Student: I want the temperature dependence of the chemical potential of an interacting electron gas at fixed density. Why can't I take the ideal-gas result, replace the bare mass by the effective mass, and stop?

Lecturer: Because the chemical potential is a derivative with respect to density, and the effective mass depends on density. We shall find the entropy at low temperature, integrate it over temperature to get the free energy, and differentiate that with respect to density. The last step produces a term that your replacement misses. We need four premises.

The first defines the system, jellium. Electrons of bare mass m and number density n move in a uniform positive background that keeps the whole neutral and carries no entropy. We take the thermodynamic limit and a homogeneous, isotropic state without spin polarisation. If f(n,T) is the Helmholtz free energy per unit volume, the entropy per unit volume and the chemical potential are

s = −∂f/∂T at fixed n,   μ = ∂f/∂n at fixed T.   (1)

We want Δμ = μ(n,T) − μ(n,0), with the same n in both terms.

Student: I object already. If you add electrons you charge the system, and then the derivative contains a charging energy.

Lecturer: In (1) the background density follows n, so all the systems being compared are neutral, and we take the mean electrostatic potential as zero. If you give the background an energy of its own that depends on n but not on T, it adds the same amount to μ(n,T) and to μ(n,0), and it cancels from Δμ.

The second premise is that the electrons form a normal Fermi liquid. The low-lying states are labelled by the occupations of quasiparticle states of momentum p and spin 1/2, each holding zero or one quasiparticle. There are as many quasiparticles as electrons, and in the ground state they fill all momenta up to the Fermi momentum pF. The energy E is a functional of the mean occupations ν(p), and the quasiparticle energy ε(p) is the derivative of E with respect to the occupation of one state. It increases with p, and its slope in the ground state defines the effective mass:

dε/dp = pF/m*   at p = pF.   (2)

We take m*(n) to be positive, finite and continuously differentiable.

The third premise concerns N(ξ,T), the equilibrium density of quasiparticle states per unit volume and energy, both spins included, at the energy ξ = ε − μ. It is continuous at ξ = 0, T = 0, where its value is called N₀, and at low temperature it is bounded by a fixed polynomial in |ξ|.

The fourth is that s/T and its density derivative are continuous and converge uniformly as T → 0, over an interval of densities around n.

Student: Then start with the entropy. The particles interact, so I don't see what entitles you to count states as in a free gas.

Lecturer: The second premise does. Entropy counts states, and the states carry the same labels as those of a free gas, whatever their energies are. A group of G quasiparticle states with mean occupation ν can be filled in G!/[(Gν)!(G − Gν)!] ways. By Stirling's formula for large G, the entropy per state is kB σ, where kB is Boltzmann's constant and

σ = −ν ln ν − (1 − ν) ln(1 − ν).   (3)

In equilibrium the free energy is stationary with respect to each occupation at fixed particle number. The Lagrange multiplier of that constraint is the derivative of the free energy with respect to particle number, which is μ. Since dσ/dν = ln[(1 − ν)/ν], the condition reads ε − μ − kB T ln[(1 − ν)/ν] = 0, and therefore

ν = 1/(eˣ + 1),   x = (ε − μ)/(kB T).   (4)

Student: That looks circular. The energy ε depends on all the occupations, so it depends on temperature, and μ is the very thing we are trying to find.

Lecturer: We can get the leading entropy without knowing either shift, because we measure energies from the actual μ at the actual temperature. From (4), ln(1 − ν) = −ln(1 + e⁻ˣ) and ln ν = −x − ln(1 + e⁻ˣ). Put these into (3):

σ(x) = ln(1 + e⁻ˣ) + x/(eˣ + 1).   (5)

This function is even, because x → −x exchanges ν and 1 − ν, and it falls off as (1 + |x|) exp(−|x|). Now sum over states, using ξ = kB T x as the energy variable:

s = kB² T ∫ N(kB T x, T) σ(x) dx.   (6)

The integral runs over the whole real line, with N equal to zero below the bottom of the band. Both shifts that worry you are inside N. By the third premise, N(kB T x, T) tends to N₀ at each x as T → 0, and the integrand is bounded by a polynomial times a decaying exponential. The dominated convergence theorem then lets us take the limit inside the integral, so s/T tends to kB² N₀ ∫ σ dx.

Student: And that integral?

Lecturer: For x > 0, expand both terms of (5) in powers of e⁻ˣ. With k = 1, 2, 3, …, the first is Σ (−1)ᵏ⁺¹ exp(−kx)/k and the second is Σ (−1)ᵏ⁺¹ x exp(−kx). Integrated from 0 to ∞, each gives Σ (−1)ᵏ⁺¹/k² = π²/12. Negative x doubles the total, so

∫ σ(x) dx = 2(π²/12 + π²/12) = π²/3.   (7)

Hence, as T → 0,

s/T → γ(n) = (π²/3) kB² N₀.   (8)

To find N₀ in three dimensions, count states. Each spin direction has one state per volume (2πħ)³ of phase space, and there are as many quasiparticles as electrons, so

n = 2 (4π/3) pF³/(2πħ)³ = pF³/(3π²ħ³).   (9)

A shell of thickness dp at the Fermi surface holds pF² dp/(π²ħ³) states per unit volume, and by (2) it spans the energy (pF/m*) dp. The ratio is

N₀ = m* pF/(π²ħ³) = 3n/(2EF*),   where EF* = pF²/(2m*).   (10)

With (8) this gives

γ = kB² m* pF/(3ħ³) = π² kB² n/(2EF*).   (11)

Student: You have slipped in a parabolic band. And is EF* supposed to be the chemical potential at zero temperature?

Lecturer: I used the slope (2) at the Fermi surface and nothing about the shape of the band elsewhere. EF* is an abbreviation for pF²/(2m*). The chemical potential at zero temperature is df₀/dn, where f₀(n) is the ground-state energy per unit volume, and no premise makes the two equal.

Now write s = T[γ(n) + r(n,T)], where r tends to zero with T by (8). Integrate the first relation in (1) from zero temperature at fixed n, calling the integration variable θ:

f(n,T) = f₀(n) − γ(n) T²/2 − ∫₀ᵀ θ r(n,θ) dθ.   (12)

Differentiate with respect to n, and subtract the value at T = 0.

Student: Wait. A small remainder can have a large derivative. Why should the last term stay out of the T² coefficient?

Lecturer: That is the job of the fourth premise. When functions converge and their derivatives converge uniformly, the limit of the derivatives is the derivative of the limit. So ∂(s/T)/∂n tends to dγ/dn, which means that ∂r/∂n tends to zero. The density derivative of the last term in (12) is no larger in magnitude than T²/2 times the largest value of |∂r/∂n| between 0 and T. Divided by T², it vanishes as T → 0. Writing o(T²) for a remainder with that property, we have

Δμ = −(T²/2) dγ/dn + o(T²).   (13)

The ground-state energy has dropped out, and the coefficient of T² is fixed by the function γ(n).

Student: I distrust the sign. The energy per unit volume is f + Ts = f₀ + γT²/2, which rises with temperature. If I differentiate that with respect to n, I get a plus.

Lecturer: You held the wrong variable fixed. The chemical potential is the density derivative of the energy at fixed entropy. To this order T = s/γ, so the energy per unit volume is f₀ + s²/(2γ). Its derivative at fixed s is df₀/dn − [s²/(2γ²)] dγ/dn, and putting back s = γT reproduces (13), minus sign included.

It remains to differentiate (11). There γ is proportional to m* pF, and by (9) pF is proportional to the cube root of n. The logarithmic derivative is the sum of the two contributions:

dγ/dn = (γ/n)(1/3 + λ),   where λ = d ln m*/d ln n.   (14)

Insert γ/n = π² kB²/(2EF*) from (11), and (13) becomes the result in three dimensions:

Δμ = −(π²/4) [(kB T)²/EF*] (1/3 + d ln m*/d ln n) + o(T²).   (15)

Student: So my replacement is the case λ = 0, which gives −(π²/12)(kB T)²/EF*.

Lecturer: Yes. The 1/3 comes from the growth of the Fermi momentum with density, and λ from the change of the mass. It follows that the heat capacity per unit volume, T ∂s/∂T = γT at leading order, does not determine Δμ if you know it at a single density. It fixes m* there, and (15) also needs the slope of m*.

For jellium we can use the density parameter rs, defined by 1/n = (4π/3)(rs a₀)³ with a₀ the Bohr radius. Then d ln n = −3 d ln rs, and the T² term is

Δμ = −(π²/12) [(kB T)²/EF*] (1 − d ln m*/d ln rs).   (16)

The chemical potential falls on warming if d ln m*/d ln rs is less than 1, and it rises if that slope exceeds 1.

Student: I have a different route, and it seems to disagree. Take independent fermions with a fixed dispersion w(p), density of states D(w) and chemical potential ζ. For a function h(w) that is smooth near ζ and grows no faster than a power, the Sommerfeld expansion about a ζ inside the band says

∫ h ν dw = ∫ h dw (taken up to ζ) + (π²/6)(kB T)² h′(ζ) + O(T⁴).   (17)

With h = D the left side is n. Keeping n fixed requires D δζ + (π²/6)(kB T)² D′ = 0 at order T², so

δζ = −(π²/6)(kB T)² D′/D,   (18)

with D and D′ taken at the Fermi level. That contains an energy derivative, and through it the curvature of the band. Your formula contains a density derivative.

Lecturer: For a fixed dispersion they are the same thing. Adding particles at T = 0 raises the Fermi level by dn/D, so dN₀/dn = D′/D. Then (8) gives dγ/dn = (π²/3) kB² D′/D, and (13) turns into your (18). The curvature enters λ because the point at which the slope (2) is taken moves with the density.

In an interacting liquid the dispersion need not be fixed. The quasiparticle energies depend on the occupations, so warming can move the levels as well as redistribute particles among them. Equation (18) leaves that motion out, while (13) was derived with it included.

Student: Then show me the levels moving. I want to see the λ term come out without differentiating a free energy.

Lecturer: Take a model functional for a volume V, with a smooth function u(n) and a smooth positive mass M(n):

E/V = u(n) + K,   K = (1/V) Σ ν(p) p²/(2M(n)).   (19)

The sum runs over momenta and spins. Change one occupation by δν. This changes its own term in the sum, and it also changes n by δν/V, which affects u and the mass in every other term. Collecting these changes in E and dividing by δν gives

ε(p) = p²/(2M) + U,   U = du/dn − (K/M) dM/dn.   (20)

U does not depend on p, so (2) gives m* = M. The occupations (4) are those of an ideal gas with w = p²/(2M) and chemical potential ζ = μ − U. Its density of states is proportional to √w, so D′/D = 1/(2EF*) at the Fermi level, and your (18) yields δζ = −(π²/12)(kB T)²/EF*. That is the 1/3 term of (15).

Student: And U depends on temperature through K.

Lecturer: It does. Use your expansion (17) with h = wD:

δK = EF* [D δζ + (π²/6)(kB T)² D′] + (π²/6)(kB T)² D.

The square bracket vanishes because n is fixed, and D = N₀ at the Fermi level. Therefore

δK = (π²/6) N₀ (kB T)² = γT²/2.   (21)

At fixed density du/dn and M do not change, so by (20) every level moves by

δU = −(λ/n) δK = −(π²/4) [(kB T)²/EF*] λ.   (22)

The sum Δμ = δζ + δU is (15). If the mass increases with density, an added particle makes all the others heavier and so lowers their kinetic energy. A warm gas has more kinetic energy to lower, and adding the particle costs correspondingly less.

Student: I accept three dimensions. Does the 1/3 simply become 1/2 in a plane, since pF then goes as the square root of n?

Lecturer: No. What enters is the density dependence of N₀, so we must count again. Adopt the same four premises in two dimensions, with area in place of volume. Nothing in (3) to (8), (12) or (13) used the dimension. Now n = 2πpF²/(2πħ)² = pF²/(2πħ²), and a ring of width dp holds pF dp/(πħ²) states per unit area. Dividing by the energy interval (pF/m*) dp cancels the Fermi momentum:

N₀ = m*/(πħ²),   γ = π kB² m*/(3ħ²).   (23)

Then (13) gives

Δμ = −[π kB² T²/(6ħ²)] dm*/dn + o(T²).   (24)

Since EF* = πħ²n/m* in two dimensions, the T² term can also be written −(π²/6)[(kB T)²/EF*] λ. The constant that accompanied λ in (15) is absent.

Student: Then for a constant mass you predict no shift at all. But the ideal gas in a plane must lower its chemical potential when it is heated.

Lecturer: I predict no T² term, and we can check that in closed form. With the constant density of states m/(πħ²), integrating (4) over energy gives n = [m kB T/(πħ²)] ln[1 + exp(μ/(kB T))]. Solve for μ, with EF = πħ²n/m:

μ = EF + kB T ln[1 − exp(−EF/(kB T))].   (25)

The shift is negative, as you say, but it vanishes faster than any power of T. It belongs to the remainder in (24).

Student: How large is that remainder in general? I need to know before I put in a temperature.

Lecturer: The four premises establish the limit of Δμ/T² as T → 0 at fixed density. They do not fix the size of the remainder at a given temperature, and they do not require it to be a power series in T². For the functional (19) we can compute it, so let us do that along with the numbers.

Take three-dimensional sodium jellium at T = 300 K. We represent it by an assumed density parameter r₀ = 4 and an assumed mass law near that density,

m*(rs) = A m (rs/r₀)^κ,   (26)

with assumed values A = 1.05 and κ = 0.1. The numbers that follow belong to this model and are not measured properties of sodium.

At rs = r₀ the density is n = 2.52 × 10²² cm⁻³, and (9) gives pF/ħ = 9.07 nm⁻¹. The Fermi energy with the bare mass is pF²/(2m) = 3.13 eV, and EF* = 2.98 eV. The thermal energy is kB T = 25.9 meV, so the ratio t = kB T/EF* is 0.00867. From (26), λ = −κ/3 = −0.0333, and the bracket in (15) is 0.300.

The 1/3 term contributes −0.184 meV, which is what your replacement would give. The λ term contributes +0.0184 meV, cancelling a fraction κ of it. Their sum is Δμ = −0.166 meV.

Student: And without the expansion in temperature?

Lecturer: Set M = m* in (19). Its density of states is D = (3n/2) √w/(EF*)^(3/2). Integrate n = ∫ D ν dw and K = ∫ w D ν dw by parts, and write z = ζ/EF* and W(x) = −dν/dx = 1/[4 cosh²(x/2)]:

1 = ∫ (z + tx)^(3/2) W(x) dx,
K = (3/5) n EF* ∫ (z + tx)^(5/2) W(x) dx.   (27)

Both integrals run over x > −z/t. Solve the first numerically for z, and evaluate the second. At T = 0 they give z = 1 and K = (3/5) n EF*, so by (20) the shift is

Δμ = (z − 1) EF* − (λ/n)[K − (3/5) n EF*].   (28)

This comes to −0.16587 meV, against −0.16585 meV from (15). For this functional at this temperature they agree to better than one part in a thousand.

Student: Free electrons at the same density would have a T² shift of −0.176 meV. So my replacement makes the shift larger in magnitude than that, and the full formula makes it smaller.

Lecturer: Yes. By (16), the ratio to the free-electron shift is (m*/m)(1 − d ln m*/d ln rs). Your replacement keeps the first factor, A = 1.05, while the product is A(1 − κ) = 0.945. In this model the density dependence of the mass outweighs its enhancement, and warming from zero to 300 K at fixed density lowers the chemical potential by 0.166 meV.

The plot below shows the T² shift (15) as the slope κ of the mass law is varied, with T = 300 K, rs = r₀ = 4 and A = 1.05 held fixed, so that the heat capacity is the same throughout. Your replacement gives −0.184 meV whatever the slope, and it is right only at κ = 0. The full shift crosses the free-electron value at κ = 1 − 1/A = 0.048 and changes sign at κ = 1, beyond which warming raises the chemical potential.

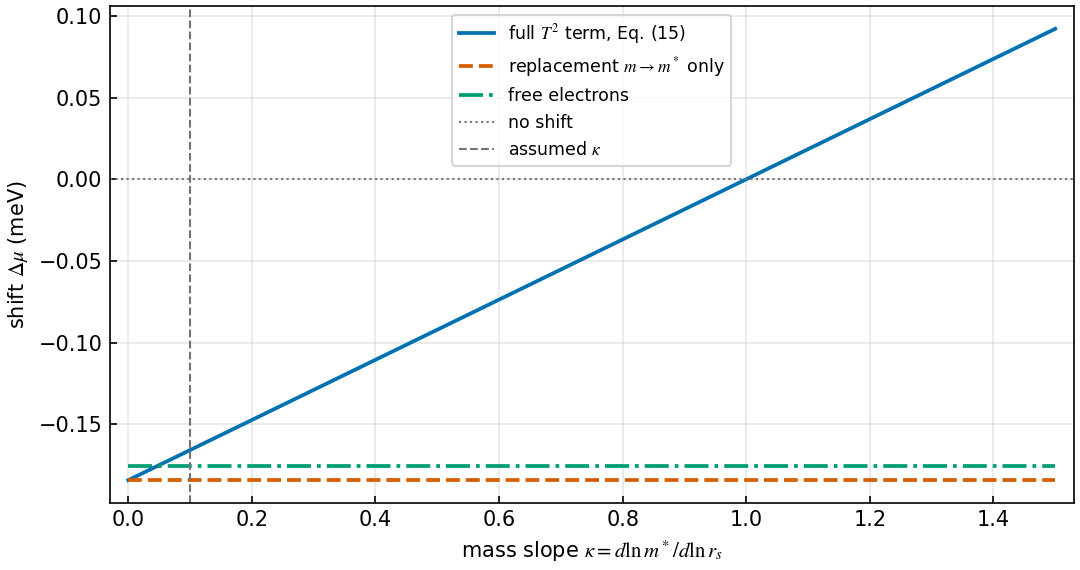

